## Appendix: Peak response of a buried collection layer

A buried layer collects few carriers when light is absorbed strongly, because most photons are then lost above it, and few when light is absorbed weakly, because most photons then pass through it. This appendix derives the absorption coefficient at which the collected fraction is largest, the value of that fraction, and the conditions under which the result fixes a peak wavelength.

### 1. Premises and conventions

Depth $z$ is measured from the silicon surface into the silicon. The layer extends from $z_1$ to $z_2$ with $0<z_1<z_2$. Its thickness is $d=z_2-z_1$ and its depth ratio is $r=z_2/z_1>1$. The derivation rests on the following premises.

1. Monochromatic light travels along $+z$, and no light returns from below.
2. The absorption coefficient $\alpha>0$ refers to intensity and does not depend on depth or on intensity.
3. Each absorbed photon creates one electron–hole pair at the place of absorption.
4. Every pair created between $z_1$ and $z_2$ is collected by the layer, and no pair created elsewhere is.

Fractions are counted per entering photon, that is, per photon that has crossed the surface into the silicon. Wavelengths $\lambda$ are vacuum wavelengths, and the photon energy is $E=hc/\lambda$.

### 2. The collected fraction

Let $\Phi(z)$ be the photon flux at depth $z$. By premises 1 and 2, a slice of thickness $\mathrm dz$ removes the share $\alpha\,\mathrm dz$ of the flux that reaches it:

$$\frac{\mathrm d\Phi}{\mathrm dz}=-\alpha\Phi ,\qquad \Phi(z)=\Phi(0)\,e^{-\alpha z}.$$

By premise 3, the pair generation rate per unit volume is $\alpha\Phi(z)$. By premise 4, the collected fraction is the integral of this rate over the layer, divided by the entering flux:

$$f(\alpha)=\int_{z_1}^{z_2}\alpha e^{-\alpha z}\,\mathrm dz=e^{-\alpha z_1}-e^{-\alpha z_2}.$$

The first term is the fraction of photons that reaches the layer, and the second is the fraction that leaves it at the bottom. Since $z_1<z_2$, $f$ is positive for every $\alpha>0$. It tends to zero both for $\alpha\to0$ and for $\alpha\to\infty$.

### 3. Position of the maximum

Differentiation with respect to $\alpha$ at fixed depths gives

$$f'(\alpha)=z_2e^{-\alpha z_2}-z_1e^{-\alpha z_1}
=e^{-\alpha z_2}\left(z_2-z_1e^{\alpha d}\right).$$

The exponential in front is positive, so the bracket determines the sign. The bracket equals $d>0$ at $\alpha=0$, decreases strictly with $\alpha$, and tends to $-\infty$. It therefore has exactly one zero, at $e^{\alpha d}=z_2/z_1$, which gives

$$\boxed{\;\alpha^*=\frac{\ln(z_2/z_1)}{z_2-z_1}\;}$$

The fraction $f$ rises for $\alpha<\alpha^*$ and falls for $\alpha>\alpha^*$. The stationary point is thus the global maximum over all $\alpha>0$.

The condition $z_1>0$ is essential. For $z_1=0$ the derivative is $z_2e^{-\alpha z_2}>0$, so the fraction grows with $\alpha$ throughout and has no maximum at finite $\alpha$.

### 4. Height of the maximum

At the peak, $e^{-\alpha^*d}=z_1/z_2=1/r$. Hence the share $1/r$ of the photons that reach the layer passes through it, and the share $1-1/r$ is absorbed in it. The fraction that reaches the layer is

$$e^{-\alpha^*z_1}=\exp\left(-\frac{\ln r}{r-1}\right)=r^{-1/(r-1)},$$

because $z_1/d=1/(r-1)$. The product of the two factors is the peak fraction:

$$f_{\max}=r^{-1/(r-1)}\left(1-\frac1r\right)=(r-1)\,r^{-r/(r-1)} .$$

The peak fraction depends on the depths through their ratio alone. If both depths are multiplied by the same factor, $\alpha^*$ is divided by that factor and $f_{\max}$ is unchanged.

The dependence on $r$ follows from the logarithm, $\ln f_{\max}=\ln(r-1)-r\ln r/(r-1)$. Its derivative is

$$\frac{\mathrm d\ln f_{\max}}{\mathrm dr}
=\frac{1}{r-1}-\frac{(r-1)-\ln r}{(r-1)^2}
=\frac{\ln r}{(r-1)^2}>0 .$$

A larger depth ratio therefore raises the peak fraction. For $r\to1$ the factor $1-1/r$ vanishes while the other factor tends to $1/e$, so $f_{\max}\to0$. For $r\to\infty$ both factors tend to 1, so $f_{\max}\to1$.

### 5. The absorption length at the peak

The absorption length at the peak is the logarithmic mean of the two depths:

$$\delta^*=\frac1{\alpha^*}=\frac{z_2-z_1}{\ln(z_2/z_1)} .$$

To locate it, set $g=\sqrt{z_1z_2}$ and $s=\tfrac12\ln r>0$. Then $z_1=g e^{-s}$ and $z_2=g e^{s}$, and

$$\delta^*=g\,\frac{e^{s}-e^{-s}}{2s}=g\,\frac{\sinh s}{s}
=g\int_0^1\cosh(st)\,\mathrm dt .$$

For $0<t<1$ the integrand lies between 1 and $\cosh s$. Since $g\cosh s=(z_1+z_2)/2$, the result is

$$\sqrt{z_1z_2}<\delta^*<\frac{z_1+z_2}{2}.$$

The absorption length at the peak thus lies inside the layer, between the geometric and the arithmetic mean of its boundaries.

This orders the responses in a stack. Let a second layer extend from $z_2$ to $z_3>z_2$ and satisfy the same premises. The upper layer has its maximum at an absorption length below $z_2$, and the lower layer has its maximum at an absorption length above $z_2$. Therefore

$$\alpha^*_{12}>\frac1{z_2}>\alpha^*_{23}.$$

### 6. Curvature at the maximum

The second derivative is $f''(\alpha)=z_1^2e^{-\alpha z_1}-z_2^2e^{-\alpha z_2}$. At the peak, $z_2e^{-\alpha^*z_2}=z_1e^{-\alpha^*z_1}$, so that

$$f''(\alpha^*)=-z_1d\,e^{-\alpha^*z_1},\qquad
f(\alpha^*)=\frac{d}{z_2}\,e^{-\alpha^*z_1},\qquad
\frac{f''(\alpha^*)}{f(\alpha^*)}=-z_1z_2 .$$

For a relative deviation $\varepsilon$ of the absorption coefficient from $\alpha^*$, Taylor's theorem gives

$$\frac{f\big(\alpha^*(1+\varepsilon)\big)}{f(\alpha^*)}
=1-\frac{\kappa}{2}\,\varepsilon^2+O(\varepsilon^3),\qquad
\kappa=\alpha^{*2}z_1z_2=\left(\frac{s}{\sinh s}\right)^2 .$$

Section 5 showed that $\sinh s/s>1$, so $\kappa<1$ for every pair of depths.

### 7. From absorption coefficient to wavelength

**Response per entering photon.** Let $\alpha(\lambda)$ be differentiable with $\mathrm d\alpha/\mathrm d\lambda<0$ on a wavelength interval, and let it take the value $\alpha^*$ at an interior point $\lambda^*$. The spectral response per entering photon is $F(\lambda)=f(\alpha(\lambda))$, with slope

$$\frac{\mathrm dF}{\mathrm d\lambda}=f'(\alpha)\,\frac{\mathrm d\alpha}{\mathrm d\lambda}.$$

For $\lambda<\lambda^*$ the absorption coefficient exceeds $\alpha^*$, both factors are negative, and $F$ rises. For $\lambda>\lambda^*$ the first factor is positive, and $F$ falls. The peak wavelength on the interval is therefore fixed by

$$\alpha(\lambda^*)=\frac{\ln(z_2/z_1)}{z_2-z_1}.$$

Together with the ordering in Section 5, this places the peak of the lower of two adjoining layers at the longer wavelength, provided both peaks lie in the interval.

**Response per incident photon.** If a differentiable fraction $T(\lambda)$ of the incident photons enters the silicon, the response per incident photon is $TF$. Its slope at $\lambda^*$ is $F(\lambda^*)\,\mathrm dT/\mathrm d\lambda$, since $F$ is stationary there. The point $\lambda^*$ remains stationary if and only if $\mathrm dT/\mathrm d\lambda=0$ at $\lambda^*$.

**Response per entering power.** One watt of entering light carries $\lambda/(hc)$ photons per joule. With the elementary charge $e$, the collected current per entering power is

$$\mathcal R(\lambda)=\frac{e\lambda}{hc}\,F(\lambda).$$

For $\lambda\le\lambda^*$ the slope of $\lambda F$ is $F+\lambda\,\mathrm dF/\mathrm d\lambda\ge F>0$. Any maximum of $\mathcal R$ inside the interval therefore lies at a wavelength longer than $\lambda^*$.

Its position follows from the logarithmic slope of $f$. Writing $f=e^{-\alpha z_1}(1-e^{-\alpha d})$ gives

$$\sigma(\alpha)=\frac{\mathrm d\ln f}{\mathrm d\ln\alpha}
=\frac{\alpha d}{e^{\alpha d}-1}-\alpha z_1 .$$

With $m=-\mathrm d\ln\alpha/\mathrm d\ln\lambda>0$, the chain rule yields

$$\frac{\mathrm d\ln\mathcal R}{\mathrm d\ln\lambda}=1-m\,\sigma(\alpha),$$

so the stationary points of $\mathcal R$ satisfy $\sigma(\alpha)=1/m$, whereas the peak of $F$ satisfies $\sigma(\alpha)=0$.

### 8. Numerical illustration: the green junction of a stacked pixel

The green junction collects from $z_1=$ 400 nm to $z_2=$ 1500 nm in silicon. The depths alone determine the following quantities.

| Quantity | Value |
|---|---|
| Depth ratio $r$ | 3.75 |
| Absorption coefficient at the peak, $\alpha^*$ | 1.20 × 10⁴ cm⁻¹ |
| Absorption length at the peak, $\delta^*$ | 832 nm |
| Fraction absorbed above the layer | 0.382 |
| Fraction collected by the layer, $f_{\max}$ | 0.453 |
| Fraction passing below the layer | 0.165 |

An absorption coefficient that exceeds $\alpha^*$ by the relative amount $\varepsilon=$ 0.2 lowers the collected fraction by the relative amount 0.0149. The second-order term $\kappa\varepsilon^2/2$ of Section 6 gives 0.0173.

The collected fraction has a single maximum at $\alpha^*$, between weak absorption, where most photons pass below the layer, and strong absorption, where most are absorbed above it. The three fractions of the entering photons are plotted against the absorption coefficient, with the depths held at $z_1=$ 400 nm and $z_2=$ 1500 nm.

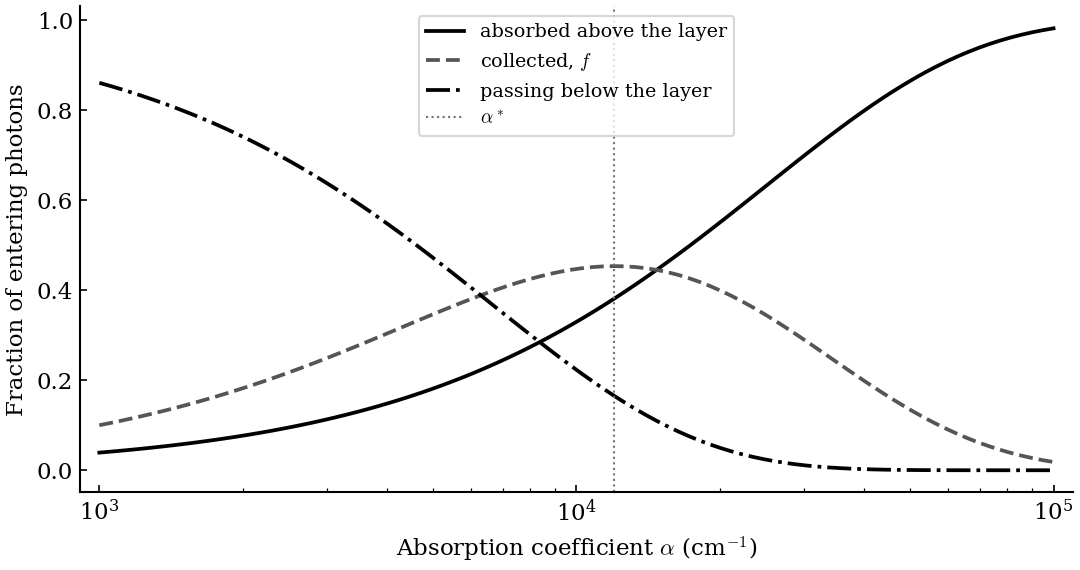

A wavelength requires an absorption law. The model law assumed here is

$$\alpha=A\,(E-E_g)^2,\qquad E_g<E<E_d ,$$

with an assumed prefactor $A=$ 6000 cm⁻¹ eV⁻². The limits are compiled values for silicon: the fundamental gap $E_g=$ 1.12 eV (300 K; Wing 2021) and the direct gap $E_d=$ 3.35 eV (temperature not stated; Tiago 2004). The wavelengths obtained are results of this model.

The law increases strictly with $E$ and hence decreases strictly with $\lambda$, as Section 7 requires. Solving $\alpha=\alpha^*$ for the photon energy gives

$$E^*=E_g+\sqrt{\frac{\alpha^*}{A}},\qquad \lambda^*=\frac{hc}{E^*}.$$

The peak photon energy is 2.54 eV, which lies inside the interval of the law. The response per entering photon peaks at $\lambda^*=$ 489 nm.

For the response per entering power, $\mathrm dE/\mathrm d\ln\lambda=-E$ leads to $m=2E/(E-E_g)$. The condition $\sigma=1/m$ becomes

$$\frac{\alpha d}{e^{\alpha d}-1}-\alpha z_1=\frac{E-E_g}{2E},\qquad \alpha=A(E-E_g)^2 .$$

The function $(e^x-1)/x=\int_0^1e^{xt}\,\mathrm dt$ increases with $x$, so its reciprocal decreases. The left side therefore decreases strictly with $E$, from 1 at $E\to E_g$ to 0 at $E^*$, and is negative above $E^*$. The right side increases from 0 and is positive. There is exactly one solution $E_P$, and it lies between $E_g$ and $E^*$. At wavelengths shorter than $hc/E_P$ the slope $1-m\sigma$ is positive, and at longer wavelengths it is negative, so the solution is the maximum of $\mathcal R$.

Numerically, $E_P=$ 2.32 eV, which corresponds to a wavelength of 535 nm. There the layer collects the fraction 0.433 of the entering photons, and the current per entering power is 0.187 A/W. In this model the change from counting photons to measuring power moves the peak of the same junction by 46.3 nm toward longer wavelengths.